# Normal-incidence reflectance of one weak interface

Two media whose refractive indices are both close to 1 meet at a flat, sharp interface. This page derives how much light such an interface returns at normal incidence. It ends with light of wavelength 13.5 nm passing from vacuum into a model metal that takes the place of ruthenium.

**Conventions.**

- Fields carry the time factor $e^{-i\omega t}$, and $k = 2\pi/\lambda$ with $\lambda$ the vacuum wavelength.
- The index of medium $j$ is $n_j = 1 - \delta_j + i\beta_j$, with $\beta_j \ge 0$ for a medium that does not amplify.
- Both media are homogeneous, isotropic, linear and non-magnetic.
- Medium 1 fills $z<0$ and medium 2 fills $z>0$. Light arrives from medium 1 along $+z$.
- $R = |r|^2$, where $r$ is the ratio of the reflected to the incident electric field at $z=0$.

## Problem 1: the wave in one medium

A wave $E_x = E_0\, e^{i n k z}$ travels along $+z$ in a medium of index $n = 1-\delta+i\beta$. Find its magnetic field and the depth over which its intensity falls by a factor $e$.

**Solution.** For a field $E_x(z)$, the $y$ component of Faraday's law reads

$$\frac{\partial E_x}{\partial z} = -\frac{\partial B_y}{\partial t} = i\omega B_y .$$

The left side is $i n k E_x$. With $\omega = ck$ this gives

$$cB_y = n E_x .$$

A wave along $-z$ has $e^{-inkz}$ in place of $e^{inkz}$, so it obeys $cB_y = -nE_x$.

The squared field of the forward wave is

$$|E_x|^2 = |E_0|^2 e^{-2\beta k z} = |E_0|^2 e^{-z/\ell}, \qquad \ell = \frac{\lambda}{4\pi\beta}.$$

The energy flux of this wave is proportional to $\mathrm{Re}(E_x\,cB_y^*) = (1-\delta)|E_x|^2$, so it decays over the same length $\ell$. The decay for $\beta>0$ also confirms that $+i\beta$ belongs with $e^{-i\omega t}$.

## Problem 2: the reflected amplitude

Let the incident field have amplitude 1 at $z=0$. Find the reflected amplitude $r$ and the transmitted amplitude $t$ when no wave returns from the depth of medium 2.

**Solution.** The tangential electric field is continuous. The tangential $H$ is continuous too, because the interface carries no free surface current, and in non-magnetic media this makes $B_y$ continuous. With the field relations of Problem 1,

$$1 + r = t, \qquad n_1(1-r) = n_2 t .$$

Inserting the first equation into the second gives $n_1 - n_2 = (n_1+n_2)\,r$, hence

$$r = \frac{n_1-n_2}{n_1+n_2}, \qquad t = \frac{2n_1}{n_1+n_2}.$$

## Problem 3: what $R$ says about power

Compare the net energy flux on the two sides of the interface. When is $1-R$ the fraction of the incident power that enters medium 2?

**Solution.** Up to a common factor, the net flux is $\mathrm{Re}(E_x\,cB_y^*)$. Just inside medium 1 it equals

$$\mathrm{Re}\left[n_1^*(1+r)(1-r^*)\right] = (1-\delta_1)(1-|r|^2) + 2\beta_1\,\mathrm{Im}\,r ,$$

because $(1+r)(1-r^*) = 1-|r|^2+2i\,\mathrm{Im}\,r$. Just inside medium 2 it equals $(1-\delta_2)|t|^2$. Both fields are continuous, so the two expressions agree.

The term $2\beta_1\,\mathrm{Im}\,r$ comes from the overlap of the incident and reflected waves in an absorbing medium. It vanishes for $\beta_1=0$. The incident flux is then $1-\delta_1$, and the fraction $1-R$ enters medium 2. Vacuum as medium 1 meets this condition. For $\beta_1>0$, $R$ remains the ratio of the fluxes that the two waves would carry separately at $z=0$.

## Problem 4: indices close to 1

Write $R$ in terms of $\delta_j$ and $\beta_j$, then find its leading term and the first correction when all four are small.

**Solution.** The difference and sum of the indices are

$$n_1-n_2 = -(\delta_1-\delta_2) + i(\beta_1-\beta_2),$$

$$n_1+n_2 = 2-(\delta_1+\delta_2)+i(\beta_1+\beta_2).$$

Taking squared magnitudes,

$$R = \frac{(\delta_1-\delta_2)^2+(\beta_1-\beta_2)^2}{(2-\delta_1-\delta_2)^2+(\beta_1+\beta_2)^2}.$$

To count orders, set $\delta_j = \varepsilon a_j$ and $\beta_j = \varepsilon b_j$ with fixed $a_j$, $b_j$, and let $\varepsilon\to 0$. The numerator is proportional to $\varepsilon^2$. The denominator is

$$4\left[1-\varepsilon(a_1+a_2)+O(\varepsilon^2)\right].$$

Its inverse supplies the factor $1+\varepsilon(a_1+a_2)+O(\varepsilon^2)$. In the original symbols,

$$R = R_0\left[1+(\delta_1+\delta_2)+O(\varepsilon^2)\right],$$

$$\boxed{R_0 = \frac{(\delta_1-\delta_2)^2+(\beta_1-\beta_2)^2}{4}}$$

Three consequences follow:

- The reflectance is of second order in the small quantities. Halving every $\delta_j$ and $\beta_j$ divides $R_0$ by 4.
- The contrasts in $\delta$ and in $\beta$ add as squares, so a contrast in absorption reflects light even when $\delta_1=\delta_2$.
- Exchanging the two media leaves $R$ unchanged.

## Problem 5: the index a mirror needs

Medium 1 is vacuum. A mirror is required to have at least the reflectance $R_m$ at normal incidence, with $0<R_m<1$. How far from 1 must the index $n$ of medium 2 lie?

**Solution.** Let $s = |n-1|$. From Problem 2,

$$|r| = \frac{|n-1|}{|2+(n-1)|}.$$

The triangle inequality gives $|2+(n-1)| \ge 2-s$. For $s<2$ it follows that

$$R \le \left(\frac{s}{2-s}\right)^2 .$$

The requirement $R\ge R_m$ therefore demands $\sqrt{R_m}\,(2-s)\le s$, or

$$s \ge s_m = \frac{2\sqrt{R_m}}{1+\sqrt{R_m}} .$$

For $s\ge 2$ this condition holds as well, since $s_m<1$. The bound cannot be improved: the real index $n = 1-s_m$ gives $R=R_m$.

For a required reflectance of 0.5, the bound is $s_m =$ 0.828. A single surface that meets this requirement at normal incidence must have an index at least that far from 1.

## Problem 6: vacuum to a model metal at 13.5 nm

Light of wavelength 13.5 nm falls from vacuum at normal incidence on a metal half-space in the place of ruthenium. The model metal has the assumed values $\delta=$ 0.11 and $\beta=$ 0.02 at this wavelength. Find its reflectance, the fate of the remaining light, and whether the surface meets the mirror requirement of 0.5.

**Solution.** Vacuum has $\delta_1=\beta_1=0$, so the result of Problem 4 becomes

$$R_0 = \frac{\delta^2+\beta^2}{4}.$$

The three levels of the calculation give:

| Expression | Reflectance of the model surface |
|---|---|
| Leading order, $R_0$ | 0.00313 |
| With the first correction, $R_0(1+\delta)$ | 0.00347 |
| Full formula, $R$ | 0.00350 |

The leading term lies 10.7 % below the full formula, and the first correction removes most of this gap. The absorption contrast contributes the share $\beta^2/(\delta^2+\beta^2) =$ 0.0320 of the reflectance.

**The remaining light.** By Problem 3, the fraction $1-R =$ 0.9965 of the incident power enters the metal. It decays there over the length

$$\ell = \frac{\lambda}{4\pi\beta},$$

which is 53.7 nm. The first layer of thickness $\ell$ absorbs the fraction $(1-R)(1-e^{-1}) =$ 0.630 of the incident power. The wavelength enters this length explicitly, whereas it enters $R$ through the values of $\delta$ and $\beta$.

**The mirror requirement.** The model metal has $s=\sqrt{\delta^2+\beta^2}=$ 0.112, below the required $s_m=$ 0.828. The surface therefore fails, and its reflectance is smaller than the required one by a factor of 143. On average it returns one photon in 286.

How far does the expansion for a weak interface hold on the way from the model metal to a mirror? The reflectance from vacuum is plotted against $\delta$ at fixed $\beta=$ 0.02, from the full formula and from its two approximations. The three curves lie close together at the model metal's $\delta=$ 0.11 and separate as $\delta$ grows; where the full formula reaches the required 0.5, both approximations are still clearly below it.

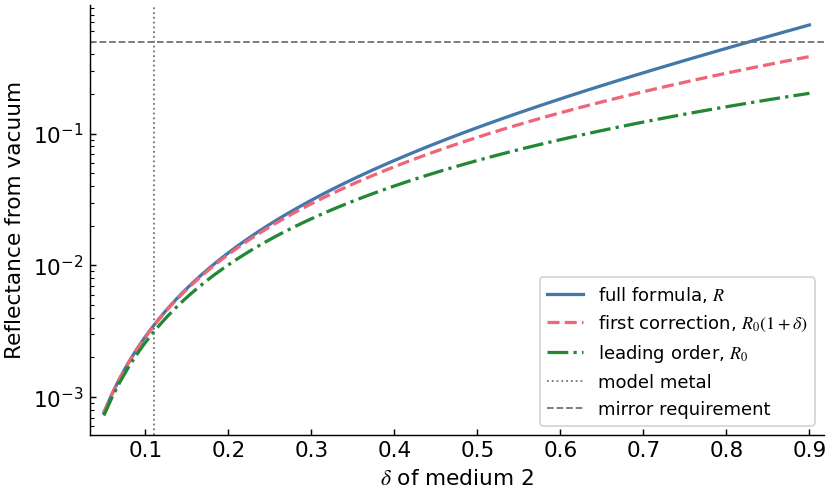

These numbers belong to the model metal with its assumed indices. The reason for the failure is general within the premises used: at normal incidence from vacuum, one sharp surface has $R\le[s/(2-s)]^2$ for $s<2$, and this bound tends to zero as $s^2/4$ when the index approaches 1.